## Problem: reading a polaron gas from its optical spectral weight

A crystal of electron-doped anatase TiO₂ is modelled as follows.

- $N$ electrons in a volume $\Omega$ (density $n=N/\Omega$) occupy one isotropic parabolic band of mass $m_b$ with twofold spin degeneracy.
- They couple by the Fröhlich interaction to LO phonons of a single frequency $\omega_{LO}$.
- The temperature is zero, SI units are used, and $e>0$.

The data below were made for this exercise and rounded as readings are. They refer to the conductivity $\sigma(\omega)$ of the conduction electrons, with lattice and interband parts already subtracted. Spectral weights are quoted as

$$I=\frac{2\hbar^2}{\pi\varepsilon_0}\int \mathrm{Re}\,\sigma\,d\omega ,\qquad \omega\ge 0,$$

where a delta function at $\omega=0$ counts half.

| Reading | Value | Standard error |
|---|---|---|
| electrons per tetragonal cell, $x$ | 0.00100 | 0.00003 |
| weight of the Drude peak, $I_D$ (meV²) | 18000 | 400 |
| weight of the absorption at finite frequency, $I_R$ (meV²) | 4500 | 200 |
| onset of that absorption, $E_{LO}$ (meV) | 100 | 2 |

The four errors are independent. The cell has the volume $a^2c$, with the compiled room-temperature values $a=$ 3.7845 Å and $c=$ 9.5143 Å (Horn 1972).

**Find** (a) the sum rule and the band and optical masses, (b) the law for the weight removed from the Drude peak, (c) the coupling constant $\alpha$, (d) the standard errors, (e) whether the result is compatible with the compiled dielectric constants along $c$.

## Solution

### (a) Sum rule and masses (5 marks)

The Hamiltonian is

$$H=\sum_j\frac{p_j^2}{2m_b}+U+\sum_q\hbar\omega_{LO}b_q^\dagger b_q+\sum_q\left(V_q b_q\rho_q+V_q^*b_q^\dagger\rho_q^\dagger\right),\qquad \rho_q=\sum_j e^{i\mathbf q\cdot\mathbf r_j},$$

where $U$ is the Coulomb repulsion between the electrons. Let $P=\sum_j p_{jx}$, so that the current is $J=-eP/m_b$. Let $E_{n0}=E_n-E_0>0$ for every state $n$ with $P_{n0}=\langle n|P|0\rangle\neq0$, and let $P_{00}=0$. The Kubo formula reads

$$\sigma(\omega)=\frac{i}{\omega+i0}\left[\frac{ne^2}{m_b}-\frac{e^2}{m_b^2\Omega}\sum_n\frac{2E_{n0}|P_{n0}|^2}{E_{n0}^2-\hbar^2(\omega+i0)^2}\right].$$

Its real part for $\omega\ge0$ has two pieces:

- The pole at $\omega=0$ gives the Drude weight $\dfrac{\pi}{2}\left[\dfrac{ne^2}{m_b}-\dfrac{2e^2}{m_b^2\Omega}\sum_n\dfrac{|P_{n0}|^2}{E_{n0}}\right]\equiv\dfrac{\pi ne^2}{2m^*}$, which defines the optical mass $m^*$.
- The poles at $\hbar\omega=E_{n0}$ give the weight $\dfrac{\pi e^2}{m_b^2\Omega}\sum_n\dfrac{|P_{n0}|^2}{E_{n0}}$.

In the sum the matrix elements cancel:

$$\int_0^\infty\mathrm{Re}\,\sigma\,d\omega=\frac{\pi ne^2}{2m_b}.$$

No expansion in $V_q$ or $n$ was made, so the rule holds at any $\alpha$ and any density of this model. In terms of the data, with $I_T=I_D+I_R$,

$$m_b=\frac{\hbar^2e^2n}{\varepsilon_0I_T},\qquad m^*=\frac{\hbar^2e^2n}{\varepsilon_0I_D},\qquad 1-\frac{m_b}{m^*}=\frac{I_R}{I_T}\equiv A.$$

The density is $n=x/(a^2c)=$ 7.34 × 10¹⁸ cm⁻³, and the total weight is $I_T=$ 2.250 × 10⁴ meV². Hence

- $m_b=$ 0.450 $m_e$,
- $m^*=$ 0.562 $m_e$,
- $A=$ 0.200.

### (b) The removed weight (6 marks)

The definition of $m^*$ gives

$$1-\frac{m_b}{m^*}=\frac{2}{Nm_b}\sum_n\frac{|P_{n0}|^2}{E_{n0}}.$$

The kinetic energy and $U$ commute with $P$, and $[p_x,e^{i\mathbf q\cdot\mathbf r}]=\hbar q_xe^{i\mathbf q\cdot\mathbf r}$. Therefore

$$[P,H]=\sum_q\hbar q_x\left(V_qb_q\rho_q-V_q^*b_q^\dagger\rho_q^\dagger\right),\qquad P_{n0}=-\frac{\langle n|[P,H]|0\rangle}{E_{n0}}.$$

From here on, terms up to order $|V_q|^2$ are kept. The ground state is then the phonon vacuum times the electronic ground state, and the final states hold one phonon and an electronic state $\nu$ with excitation energy $\hbar\omega_{\nu0}$. With

$$S(\mathbf q,\omega')=\sum_\nu|\langle\nu|\rho_q^\dagger|0\rangle|^2\,\delta(\omega'-\omega_{\nu0})$$

and $E_{n0}=\hbar(\omega'+\omega_{LO})$, the result is

$$1-\frac{m_b}{m^*}=\frac{2}{\hbar m_bN}\sum_q q_x^2|V_q|^2\int_0^\infty d\omega'\,\frac{S(\mathbf q,\omega')}{(\omega'+\omega_{LO})^3}.$$

Since $\omega'\ge0$, the absorption starts at $\omega_{LO}$, which identifies the onset reading as $E_{LO}=\hbar\omega_{LO}$.

**Low density.** The Fröhlich coupling is

$$|V_q|^2=(\hbar\omega_{LO})^2\frac{4\pi\alpha r_p}{\Omega q^2},\qquad r_p=\sqrt{\frac{\hbar}{2m_b\omega_{LO}}}.$$

For one electron at rest $S=\delta(\omega'-\hbar q^2/2m_b)$. Replacing $q_x^2$ by $q^2/3$ and measuring $q$ in units of $1/r_p$ gives

$$1-\frac{m_b}{m^*}=\frac{8\alpha}{3\pi}\int_0^\infty\frac{q^2\,dq}{(1+q^2)^3}=\frac{8\alpha}{3\pi}\cdot\frac{\pi}{16}=\frac{\alpha}{6}.$$

**Finite density.** Let $S$ now be that of an ideal Fermi gas, so that $U$ is dropped in this step. An electron goes from $\mathbf k$ inside the Fermi sphere to $\mathbf p=\mathbf k+\mathbf q$ outside it, and $\omega'=\hbar(p^2-k^2)/2m_b$. Because $q^2|V_q|^2$ does not depend on $q$, the sum over $\mathbf q$ becomes a free sum over $\mathbf p$. With wave numbers in units of $1/r_p$ and $\kappa=k_Fr_p$, $k_F=(3\pi^2n)^{1/3}$,

$$1-\frac{m_b}{m^*}=G(\kappa)\,\frac{\alpha}{6},\qquad G(\kappa)=\frac{48}{\pi\kappa^3}\int_0^\kappa k^2dk\int_\kappa^\infty\frac{p^2\,dp}{(1+p^2-k^2)^3}.$$

For $\kappa\to0$ the double integral tends to $(\kappa^3/3)(\pi/16)$, so $G\to1$ and $\alpha/6$ returns. The substitutions $k=\kappa u$, $p=\kappa/s$ give a form with finite limits:

$$G(\kappa)=\frac{48\kappa^3}{\pi}\int_0^1du\int_0^1ds\,\frac{u^2s^2}{[\kappa^2+(1-\kappa^2u^2)s^2]^3}.$$

### (c) The coupling constant (3 marks)

The band mass from (a) fixes

$$\kappa=\frac{\hbar k_F}{\sqrt{2m_bE_{LO}}}=\ 0.553,\qquad G=\ 1.068.$$

The inversion is then direct:

$$\alpha=\frac{6I_R}{I_T\,G(\kappa)}=\ 1.12.$$

The low-density law alone would give $6I_R/I_T=$ 1.20, which is larger than the ideal-gas result because $G>1$ here.

The ideal-gas factor $G(\kappa)$ is compared with its low-density value 1 in the figure, as a function of $\kappa$ alone. The curve first rises above 1, has a shallow maximum close to the value $\kappa=$ 0.553 of the data, and falls below 1 at larger $\kappa$.

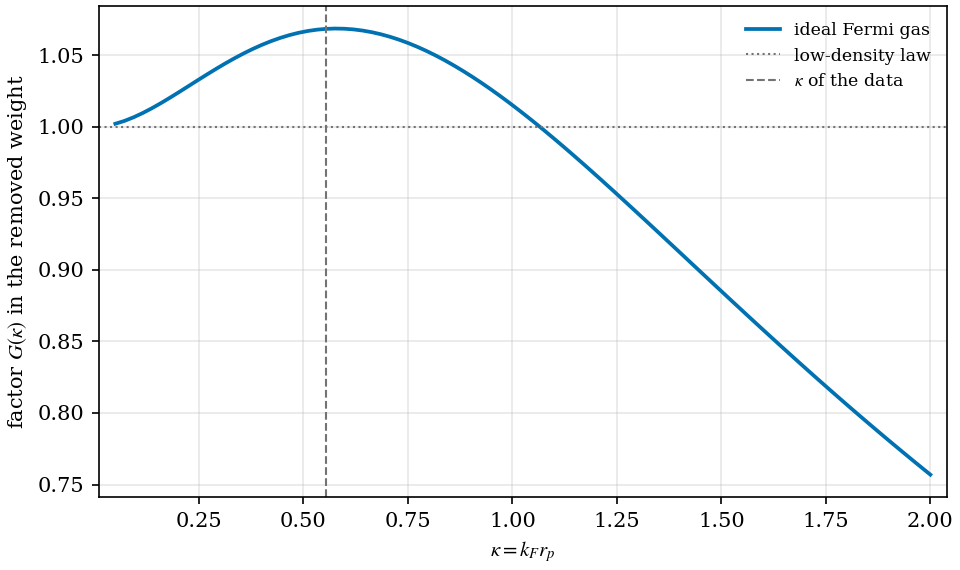

### (d) How the errors carry through (4 marks)

Small relative errors are propagated to first order. Write $\delta_n,\delta_D,\delta_R,\delta_E$ for the relative errors of $x,I_D,I_R,E_{LO}$; the lattice constants are taken as free of error. Since $I_T=I_D+I_R$,

$$\frac{dI_T}{I_T}=(1-A)\,\delta_D+A\,\delta_R .$$

From $k_F\propto n^{1/3}$ and $m_b\propto n/I_T$ follows $\kappa\propto n^{-1/6}I_T^{1/2}E_{LO}^{-1/2}$. The slope $\gamma=d\ln G/d\ln\kappa$ follows by differentiating the limits of the double integral:

$$\gamma=\frac{48}{\pi G}\left[\int_\kappa^\infty\frac{p^2dp}{(1+p^2-\kappa^2)^3}-\int_0^\kappa\frac{k^2dk}{(1+\kappa^2-k^2)^3}\right]-3=\ 0.0096.$$

The relative error of each result is the sum of the entries in its row, each multiplied by the error at the head of the column:

| Result | $\delta_n$ | $\delta_D$ | $\delta_R$ | $\delta_E$ |
|---|---|---|---|---|
| $m_b$ | $1$ | $-(1-A)$ | $-A$ | $0$ |
| $m^*$ | $1$ | $-1$ | $0$ | $0$ |
| $\alpha$ | $\gamma/6$ | $-(1-A)(1+\gamma/2)$ | $1-A(1+\gamma/2)$ | $\gamma/2$ |

Independent errors add in quadrature:

- $m_b=$ 0.450 ± 0.016 $m_e$
- $m^*=$ 0.562 ± 0.021 $m_e$
- $\alpha=$ 1.12 ± 0.045

The density error enters both masses in full. In $\alpha$ it carries the factor $\gamma/6$, whose magnitude is below one hundredth here. The largest contribution to the error of $\alpha$ comes from $I_R$. The shift from the low-density value $6I_R/I_T$ to $\alpha$ exceeds the standard error of $\alpha$, so the ideal-gas factor $G$ matters at the precision of these data.

### (e) Comparison with the dielectric constants (2 marks)

In an isotropic medium with static and high-frequency dielectric constants $\varepsilon_s$ and $\varepsilon_\infty$,

$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\,\eta\,\sqrt{\frac{m_b}{2E_{LO}}},\qquad \eta=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}.$$

Solving for $\eta$ with the inferred $\alpha$ and $m_b$ requires the error combination $d\ln\alpha+\tfrac12\delta_E-\tfrac12 d\ln m_b$, because $\alpha$ and $m_b$ share their data. The coefficients become

$$\delta_n:\ \frac{\gamma}{6}-\frac12,\qquad \delta_D:\ -\frac{(1-A)(1+\gamma)}{2},\qquad \delta_R:\ 1-\frac{A(1+\gamma)}{2},\qquad \delta_E:\ \frac{1+\gamma}{2}.$$

The data therefore give $\eta=$ 0.144 ± 0.0064.

The compiled values for anatase along $c$ are $\varepsilon_s=$ 22.7 and $\varepsilon_\infty=$ 5.41 (Gonzalez et al., room temperature presumed). Used for all directions of the isotropic model, they give $\eta=$ 0.141. The difference is smaller than one standard error, so the exercise data and the compiled constants are compatible to order $|V_q|^2$ with $U$ neglected in $S$.